# The harmonic oscillator as a ring polymer: closed solution at finite $P$ and the bead-number rule

**Question.** A particle in a harmonic well is in thermal equilibrium. (a) Map its partition function onto a ring polymer of $P$ beads. (b) Evaluate the ring-polymer partition function $Z_P$ in closed form. (c) Find the energy $E_P$. (d) Determine the sign and size of the error of $E_P$, and the number of beads that keeps the relative error below a tolerance $\varepsilon$. (e) Apply the result to a harmonic model of the H₂ vibration.

## Premises and conventions

1. One particle of mass $m$ moves on the whole real line with the Hamiltonian
$$\hat H=\hat K+\hat V,\qquad \hat K=\frac{\hat p^2}{2m},\qquad \hat V=\tfrac12 m\omega^2\hat x^2,\qquad \omega>0 .$$
Energies are measured from the minimum of the potential.
2. The ensemble is canonical at a temperature $T>0$, with $\beta=1/(k_BT)$.
3. The bead number $P$ is a positive integer, and $\tau=\beta/P$. The $P$-bead partition function is defined by the symmetric (primitive) Trotter splitting,
$$Z_P=\operatorname{Tr}\left[\left(e^{-\tau\hat V/2}\,e^{-\tau\hat K}\,e^{-\tau\hat V/2}\right)^{P}\right].$$
4. The $P$-bead energy is $E_P=-\partial\ln Z_P/\partial\beta$, the derivative being taken at fixed $P$, $m$ and $\omega$.

Two dimensionless variables are used throughout:

$$u=\beta\hbar\omega,\qquad s=\frac{u}{2P}=\frac{\beta\hbar\omega}{2P}. \tag{1}$$

The quantum values, against which $Z_P$ and $E_P$ are measured, follow from the oscillator levels $\hbar\omega(n+\tfrac12)$, $n=0,1,2,\dots$ Summing the geometric series and differentiating its logarithm gives

$$Z=\sum_{n=0}^{\infty}e^{-u(n+1/2)}=\frac{1}{2\sinh(u/2)},\qquad E=-\frac{\partial\ln Z}{\partial\beta}=\frac{\hbar\omega}{2}\coth\frac u2 . \tag{2}$$

## (a) The ring polymer

**Step 1. The kinetic factor.** The operator $\hat K$ is diagonal in the momentum basis. Inserting a complete set of momentum states and completing the square in the exponent gives

$$\langle x'|e^{-\tau\hat K}|x\rangle=\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,e^{-\tau p^2/2m+ip(x'-x)/\hbar}=\sqrt{\frac{m}{2\pi\hbar^2\tau}}\;\exp\left[-\frac{m(x'-x)^2}{2\hbar^2\tau}\right]. \tag{3}$$

**Step 2. The trace.** Take the trace of premise 3 in the position basis and insert a complete set of position states between each pair of neighbouring factors. This introduces $P$ coordinates $x_0,\dots,x_{P-1}$, and the trace imposes the closure $x_P=x_0$. The operator $\hat V$ is diagonal in this basis. Each coordinate receives one factor $e^{-\tau V(x_j)/2}$ from its left and one from its right, and the two combine to $e^{-\tau V(x_j)}$. With (3) for each kinetic factor,

$$Z_P=\left(\frac{m}{2\pi\hbar^2\tau}\right)^{P/2}\int d^Px\;e^{-\tau U_P}, \tag{4}$$

$$U_P=\sum_{j=0}^{P-1}\left[\tfrac12 m\omega_P^2\,(x_{j+1}-x_j)^2+\tfrac12 m\omega^2x_j^2\right],\qquad \omega_P=\frac{1}{\hbar\tau}=\frac{P}{\beta\hbar}.$$

**Step 3. The classical form.** At $x'=x$, equation (3) expresses each square root in the prefactor of (4) as a momentum integral. Giving each bead its own momentum $p_j$ therefore yields

$$Z_P=\int\frac{d^Pp\;d^Px}{(2\pi\hbar)^P}\,\exp\left[-\tau\left(\sum_{j=0}^{P-1}\frac{p_j^2}{2m}+U_P\right)\right]. \tag{5}$$

This is the classical partition function, at the temperature $PT$, of a closed chain of $P$ labelled beads. Neighbours are joined by springs of force constant $m\omega_P^2$, and each bead lies in the external well. Equation (5) is the ring-polymer isomorphism.

## (b) The partition function in closed form

**Step 4. Dimensionless coordinates.** Put $x_j=\hbar\sqrt{\tau/m}\;\xi_j$ in (4). The Jacobian reduces the prefactor to $(2\pi)^{-P/2}$. Since $\tau\hbar\omega=2s$, the integral becomes

$$Z_P=(2\pi)^{-P/2}\int d^P\xi\;e^{-\frac12\xi^{\mathsf T}M\xi},\qquad \xi^{\mathsf T}M\xi=\sum_{j=0}^{P-1}\left[(\xi_{j+1}-\xi_j)^2+4s^2\xi_j^2\right]. \tag{6}$$

The mass has dropped out. Let $S$ be the cyclic shift, $(S\xi)_j=\xi_{j+1}$ with indices taken modulo $P$. It permutes the coordinates, so $S^{\mathsf T}S=\mathbb 1$, and

$$M=(S-\mathbb 1)^{\mathsf T}(S-\mathbb 1)+4s^2\,\mathbb 1=(2+4s^2)\,\mathbb 1-S-S^{\mathsf T}.$$

This form includes the cases $P=1$, where $S=\mathbb 1$, and $P=2$, where $S=S^{\mathsf T}$.

**Step 5. Normal modes.** The $P$ vectors with components $P^{-1/2}e^{2\pi ijk/P}$, labelled by $k=0,\dots,P-1$, form an orthonormal basis. Vector $k$ is an eigenvector of $S$ with eigenvalue $e^{2\pi ik/P}$, and of $S^{\mathsf T}=S^{-1}$ with eigenvalue $e^{-2\pi ik/P}$. The eigenvalues of $M$ are therefore

$$\lambda_k=2+4s^2-2\cos\frac{2\pi k}{P}=4s^2+4\sin^2\frac{\pi k}{P}. \tag{7}$$

The force-constant matrix of the ring is $m\omega_P^2M$, and $2s\,\omega_P=\omega$. Its normal frequencies $\Omega_k$ thus obey

$$\Omega_k^2=\omega_P^2\lambda_k=\omega^2+4\omega_P^2\sin^2\frac{\pi k}{P}.$$

The matrix $M$ is real and symmetric, so a real orthogonal transformation, with unit Jacobian, brings the exponent of (6) to $-\tfrac12\sum_k\lambda_k\eta_k^2$. Every $\lambda_k$ is positive because $s>0$. Each integral over a normal coordinate $\eta_k$ then converges and equals $\sqrt{2\pi/\lambda_k}$, which leaves

$$Z_P=\prod_{k=0}^{P-1}\lambda_k^{-1/2}=(\det M)^{-1/2}. \tag{8}$$

**Step 6. The product.** Define $\theta>0$ by

$$\sinh\frac\theta2=s=\frac{\beta\hbar\omega}{2P}. \tag{9}$$

The solution is unique because the hyperbolic sine increases strictly. The identity $\cosh\theta=1+2\sinh^2(\theta/2)$ gives $2+4s^2=2\cosh\theta$, so that each eigenvalue factorises:

$$\lambda_k=2\cosh\theta-2\cos\frac{2\pi k}{P}=e^{-\theta}\left(e^{\theta}-e^{2\pi ik/P}\right)\left(e^{\theta}-e^{-2\pi ik/P}\right).$$

As $k$ runs from $0$ to $P-1$, both $e^{2\pi ik/P}$ and $e^{-2\pi ik/P}$ run once through the $P$th roots of unity. These are the zeros of the polynomial $z^P-1$, whose leading coefficient is one, and hence

$$\prod_{k=0}^{P-1}\left(z-e^{\pm2\pi ik/P}\right)=z^P-1 .$$

Using this twice with $z=e^\theta$ gives

$$\det M=e^{-P\theta}\left(e^{P\theta}-1\right)^2=4\sinh^2\frac{P\theta}{2}.$$

The positive square root, inserted in (8), is the answer to part (b):

$$\boxed{\,Z_P=\frac{1}{2\sinh(P\theta/2)},\qquad \sinh\frac\theta2=\frac{\beta\hbar\omega}{2P}\,} \tag{10}$$

**Step 7. Two limits.** For $P=1$, equation (10) gives $Z_1=1/(2s)=1/(\beta\hbar\omega)$, the partition function of a classical oscillator. For general $P$,

$$P\theta=2P\operatorname{arsinh}s=u\,\frac{\operatorname{arsinh}s}{s}.$$

When $P\to\infty$ at fixed $u$, the variable $s$ tends to zero and $P\theta$ tends to $u$. Comparison with (2) shows that $Z_P\to Z$, which proves the convergence of the splitting for this Hamiltonian.

## (c) The energy

**Step 8. Differentiation at fixed bead number.** In (10) the temperature enters through $\theta$. Differentiating (9) with respect to $\beta$ gives

$$\frac12\cosh\frac\theta2\;\frac{\partial\theta}{\partial\beta}=\frac{\hbar\omega}{2P},\qquad\text{so}\qquad \frac{\partial\theta}{\partial\beta}=\frac{\hbar\omega}{P\sqrt{1+s^2}},$$

where $\cosh(\theta/2)=\sqrt{1+s^2}$ was used. By premise 4 and the chain rule,

$$E_P=\frac{\partial}{\partial\beta}\ln\left(2\sinh\frac{P\theta}{2}\right)=\frac P2\coth\frac{P\theta}{2}\;\frac{\partial\theta}{\partial\beta}.$$

Combining the two expressions gives the answer to part (c):

$$\boxed{\,E_P=\frac{\hbar\omega}{2}\,\frac{\coth(P\theta/2)}{\sqrt{1+(\beta\hbar\omega/2P)^2}}\,} \tag{11}$$

For $P=1$ one has $\coth(\theta/2)=\sqrt{1+s^2}/s$, so $E_1=\hbar\omega/(2s)=k_BT$, the classical equipartition value. For $P\to\infty$ at fixed $u$, the square root tends to one and $P\theta$ to $u$, so $E_P\to E$.

**Step 9. The same energy as a sum over modes.** The energy can also be taken from the product (8). The term $4s^2$ in (7) is proportional to $\beta^2$, so $\partial\lambda_k/\partial\beta=8s^2/\beta$, and

$$E_P=\frac12\sum_{k=0}^{P-1}\frac{1}{\lambda_k}\frac{\partial\lambda_k}{\partial\beta}=\frac{4s^2}{\beta}\sum_{k=0}^{P-1}\frac1{\lambda_k}=\hbar\omega\sum_{k=0}^{P-1}\frac{u}{u^2+4P^2\sin^2(\pi k/P)}. \tag{12}$$

In the Gaussian weight of (6), $\langle\eta_k^2\rangle=1/\lambda_k$. An orthogonal transformation preserves sums of squares, so $\sum_j\langle x_j^2\rangle=(\hbar^2\tau/m)\sum_k1/\lambda_k$. Multiplying by $m\omega^2/P$ and using $\hbar^2\omega^2\tau/P=4s^2/\beta$ reproduces (12):

$$E_P=\frac{m\omega^2}{P}\sum_{j=0}^{P-1}\langle x_j^2\rangle .$$

Thus $E_P$ is twice the mean potential energy per bead at every $P$, and the relative error found below is also that of the mean potential energy.

## (d) The error and the bead-number rule

Define the relative error, counted positive when the ring polymer has too little energy, by

$$\delta_P=\frac{E-E_P}{E}.$$

With the abbreviations

$$A=\frac{P\theta}{2}=P\operatorname{arsinh}s,\qquad B=\frac u2=Ps,\qquad D=B-A,$$

equations (2) and (11) give

$$1-\delta_P=\frac{E_P}{E}=\frac{1}{\sqrt{1+s^2}}\,\frac{\tanh B}{\tanh A}. \tag{13}$$

**Step 10. Two inequalities.** The function $(1+w)^{-1/2}$ is strictly convex and lies above its tangent $1-w/2$ at $w=0$. Setting $w=t^2$ gives, for $t>0$,

$$0<1-\frac{1}{\sqrt{1+t^2}}<\frac{t^2}{2}. \tag{14}$$

Integration from $t=0$ to $t=s$ gives $0<s-\operatorname{arsinh}s<s^3/6$. Multiplying by $P$ and using $Ps=u/2$ gives

$$0<D<\frac{u\,s^2}{12}. \tag{15}$$

**Step 11. The sign of the error.** For $z>0$ the function $\tanh z$ is strictly concave, and it vanishes at the origin, so $\tanh(z)/z$ decreases from its limit of one. Since $B>A$ by (15),

$$\frac{\tanh B}{\tanh A}<\frac BA=\frac{\sinh(\theta/2)}{\theta/2}.$$

Dividing by $\sqrt{1+s^2}=\cosh(\theta/2)$ and using (13) gives

$$\frac{E_P}{E}<\frac{\tanh(\theta/2)}{\theta/2}<1 .$$

Hence $\delta_P>0$: the ring-polymer energy lies below the quantum energy for every finite $P$ and every $T>0$.

**Step 12. Separating the thermal part.** The subtraction formula for the hyperbolic sine gives

$$\frac{\tanh B}{\tanh A}-1=\frac{\sinh B\cosh A-\cosh B\sinh A}{\sinh A\cosh B}=\frac{\sinh D}{\sinh A\cosh B}.$$

Inserting this in (13) splits the error into two parts:

$$\delta_P=\delta^{(0)}-r,\qquad \delta^{(0)}=1-\frac{1}{\sqrt{1+s^2}},\qquad r=\frac{\sinh D}{\sqrt{1+s^2}\,\sinh A\cosh B}. \tag{16}$$

The first part depends on temperature and bead number through the single variable $s$. The second is positive because $D>0$. Together with Step 11 and with (14) at $t=s$, this proves

$$0<\delta_P<\delta^{(0)}<\frac{s^2}{2}=\frac{u^2}{8P^2} \tag{17}$$

for every $P$ and every $T>0$.

**Step 13. Many beads at a fixed temperature.** Let $P\to\infty$ at fixed $u$. The series $\operatorname{arsinh}s=s-s^3/6+O(s^5)$ gives $D=us^2/12+O(s^4)$. To leading order $A$ may be replaced by $B$ in the denominator of $r$, where $\sinh B\cosh B=\tfrac12\sinh u$. Therefore

$$r=\frac{u\,s^2}{6\sinh u}+O(s^4),\qquad \delta^{(0)}=\frac{s^2}{2}+O(s^4),$$

and the difference is

$$\delta_P=\frac{u^2}{8P^2}\left(1-\frac{u}{3\sinh u}\right)+O(P^{-4}). \tag{18}$$

The ratio $u/\sinh u$ falls from one to zero as $u$ increases. The bracket in (18) therefore rises from $2/3$ in the high-temperature limit to $1$ in the low-temperature limit, and the error is of second order in $1/P$ at every temperature.

**Step 14. Low temperature.** To let $u$ grow together with $P$, a bound on $r$ is needed. Use

$$\sinh D=\tfrac12e^{D}\left(1-e^{-2D}\right)<De^{D},\qquad \cosh B>\tfrac12e^{B},\qquad \sqrt{1+s^2}>1$$

in (16), and then (15). The result is

$$r<\frac{2De^{-A}}{\sinh A}=\frac{4D}{e^{P\theta}-1}<\frac{s^2}{2}\cdot\frac{2u}{3\left(e^{P\theta}-1\right)}. \tag{19}$$

For $s\le1$ the concavity of $\operatorname{arsinh}$ gives $\operatorname{arsinh}s\ge s\operatorname{arsinh}1$, that is, $P\theta\ge u\operatorname{arsinh}1$. The ratio of $r$ to $s^2/2$ then vanishes exponentially as $u\to\infty$, uniformly for all $P\ge u/2$. In the same limit $E=\tfrac12\hbar\omega\,[1+2/(e^u-1)]$ tends to the zero-point energy. Up to these exponentially small relative corrections,

$$E_P-E=-\frac{\hbar\omega}{2}\,\delta^{(0)}=-\frac{\hbar\omega\,s^2}{4}\left[1-\frac34s^2+O(s^4)\right],$$

where the binomial series of $(1+s^2)^{-1/2}$ was used. With $s=\beta\hbar\omega/(2P)$ the leading term is

$$\boxed{\,E_P-E\simeq-\hbar\omega\,\frac{(\beta\hbar\omega)^2}{16P^2}\qquad\text{for}\quad 1\ll\beta\hbar\omega\ll 2P\,} \tag{20}$$

The condition $\beta\hbar\omega\ll2P$ cannot be dropped. Since $\hbar\omega/2=Pk_BT\,s$, equation (11) can be written as

$$E_P=Pk_BT\,\frac{s}{\sqrt{1+s^2}}\,\coth A .$$

If $T\to0$ at fixed $P$, both $s$ and $A$ diverge and $E_P/(Pk_BT)\to1$. A ring with a fixed number of beads thus loses the whole zero-point energy in this limit, and $\delta_P\to1$.

**Step 15. The rule.** Dividing (20) by $E\simeq\hbar\omega/2$ gives $\delta_P\simeq u^2/(8P^2)$. Setting this equal to a tolerance $\varepsilon$, with $0<\varepsilon<1$, and solving for $P$ gives

$$\boxed{\,P_\varepsilon=\frac{\beta\hbar\omega}{\sqrt{8\varepsilon}}\,} \tag{21}$$

By (17), every integer $P\ge P_\varepsilon$ ensures $\delta_P<\varepsilon$ at any temperature. By (20), this number of beads is also needed, to leading order, when $u\gg1$ and $\varepsilon\ll1$. The condition $s\ll1$ is then met, because $s=\sqrt{2\varepsilon}$ at $P=P_\varepsilon$. In this regime the bead number grows as $\omega/T$, and dividing the tolerance by four doubles it.

A smaller sufficient number follows from the middle bound in (17). The requirement $\delta^{(0)}\le\varepsilon$ is equivalent to $1+s^2\le(1-\varepsilon)^{-2}$, and so to

$$P\ge P_\varepsilon'=\frac{u\,(1-\varepsilon)}{2\sqrt{\varepsilon(2-\varepsilon)}}=P_\varepsilon\,\frac{1-\varepsilon}{\sqrt{1-\varepsilon/2}}. \tag{22}$$

The ratio $P_\varepsilon'/P_\varepsilon$ tends to one as $\varepsilon\to0$.

**Step 16. The partition function under the rule.** Equations (2) and (10) give $Z_P/Z=\sinh B/\sinh A$. Expanding the logarithm to first order in $D$, at fixed $u$, gives

$$\ln\frac{Z_P}{Z}=D\coth B+O(D^2)=\frac{u^3}{48P^2}\coth\frac u2+O(P^{-4}). \tag{23}$$

At $P=P_\varepsilon$ and low temperature the leading term is $\varepsilon u/6$. The tolerance in (21) thus refers to the energy, while the error of $\ln Z_P$ at a given tolerance grows in proportion to $u$.

**Range of validity.** Equations (10), (11) and (17), and the sufficiency of (21) and (22), hold under premises 1 to 4 for every $T>0$ and every positive integer $P$ to which they refer. Equations (18) and (23) are expansions for large $P$ at fixed $u$. Equation (20) requires both $u\gg1$ and $s\ll1$.

## (e) Numerical illustration: a harmonic model of the H₂ vibration

Model the H₂ stretch as the single oscillator of premise 1, with an assumed wavenumber $\tilde\nu$ = 4400 cm⁻¹, at $T$ = 77 K. All numbers below belong to this model. By Step 4 the reduced mass is not needed.

With $\hbar\omega=hc\tilde\nu$, the vibrational quantum is 545.5 meV, and $k_BT$ = 6.635 meV. Their ratio is $u$ = 82.22. Equation (2) gives the quantum energy $E$ = 272.77 meV.

Equations (11) and (13) give the following values, with the bound (17) in the last column.

| $P$ | $s=u/2P$ | $E_P$ (meV) | $\delta_P$ | $u^2/8P^2$ |
|---|---|---|---|---|
| 1 | 41.1 | 6.64 | 0.976 | 845 |
| 8 | 5.14 | 52.11 | 0.809 | 13.2 |
| 32 | 1.28 | 167.55 | 0.386 | 0.825 |
| 128 | 0.321 | 259.70 | 0.0479 | 0.0516 |
| 512 | 0.0803 | 271.89 | 0.00321 | 0.00322 |
| 1024 | 0.0401 | 272.55 | 8.05 × 10⁻⁴ | 8.06 × 10⁻⁴ |

The first row is the classical value $k_BT$. In every row the error is positive and below the bound. At $P$ = 32, adding the terms of the mode sum (12) gives 167.55 meV, in agreement with the closed form. Between the last two rows, where $s$ is small, doubling $P$ divides the error by 3.99, close to the factor of four in the $P^{-2}$ law.

For a tolerance $\varepsilon$ = 0.01, the rule (21) gives $P_\varepsilon$ = 290.7, which is rounded up to $P$ = 291. At this bead number $s$ = 0.141, and (19) bounds the thermal part by $r$ < 1.4 × 10⁻³⁶, so that $\delta_P$ equals $\delta^{(0)}$ to the figures shown. The energy error from (11) is $E_P-E$ = −2.68 meV, and the low-temperature formula (20) gives −2.72 meV. At the same bead number $\ln(Z_P/Z)$ = 0.136, compared with 0.137 from the leading term of (23).

A bend near $P=u/2$, where $s=1$, separates two regimes of the error $\delta_P$, plotted from (13) against $P$ for $\tilde\nu$ = 4400 cm⁻¹: with fewer beads it is of order one, and with more it approaches the bound $u^2/8P^2$ from below. At $T$ = 77 K the curve crosses the tolerance $\varepsilon$ = 0.01 just short of $P_\varepsilon$ = 290.7. At four times the temperature, 308 K, the same tolerance is reached with a quarter of the beads, as the rule (21) predicts.

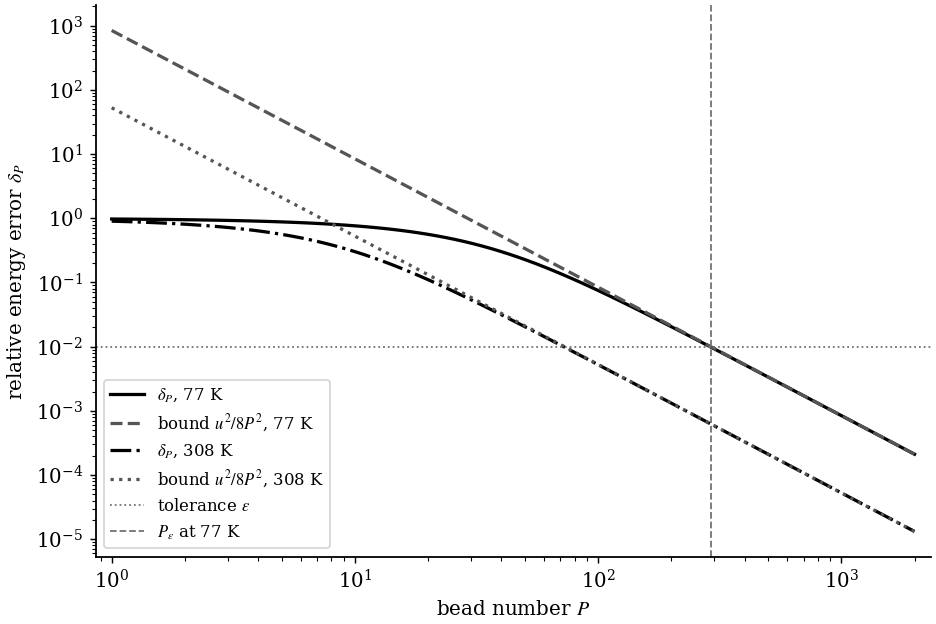

The sharper condition (22) gives $P_\varepsilon'$ = 288.5. Accordingly $P$ = 289 meets the tolerance, with $\delta_P$ = 0.00997, while $P$ = 288 misses it, with $\delta_P$ = 0.01003.

The bead-number rule therefore prescribes **291 beads** for this model. They give $E_P$ = 270.08 meV, which lies 0.983 % below the quantum energy.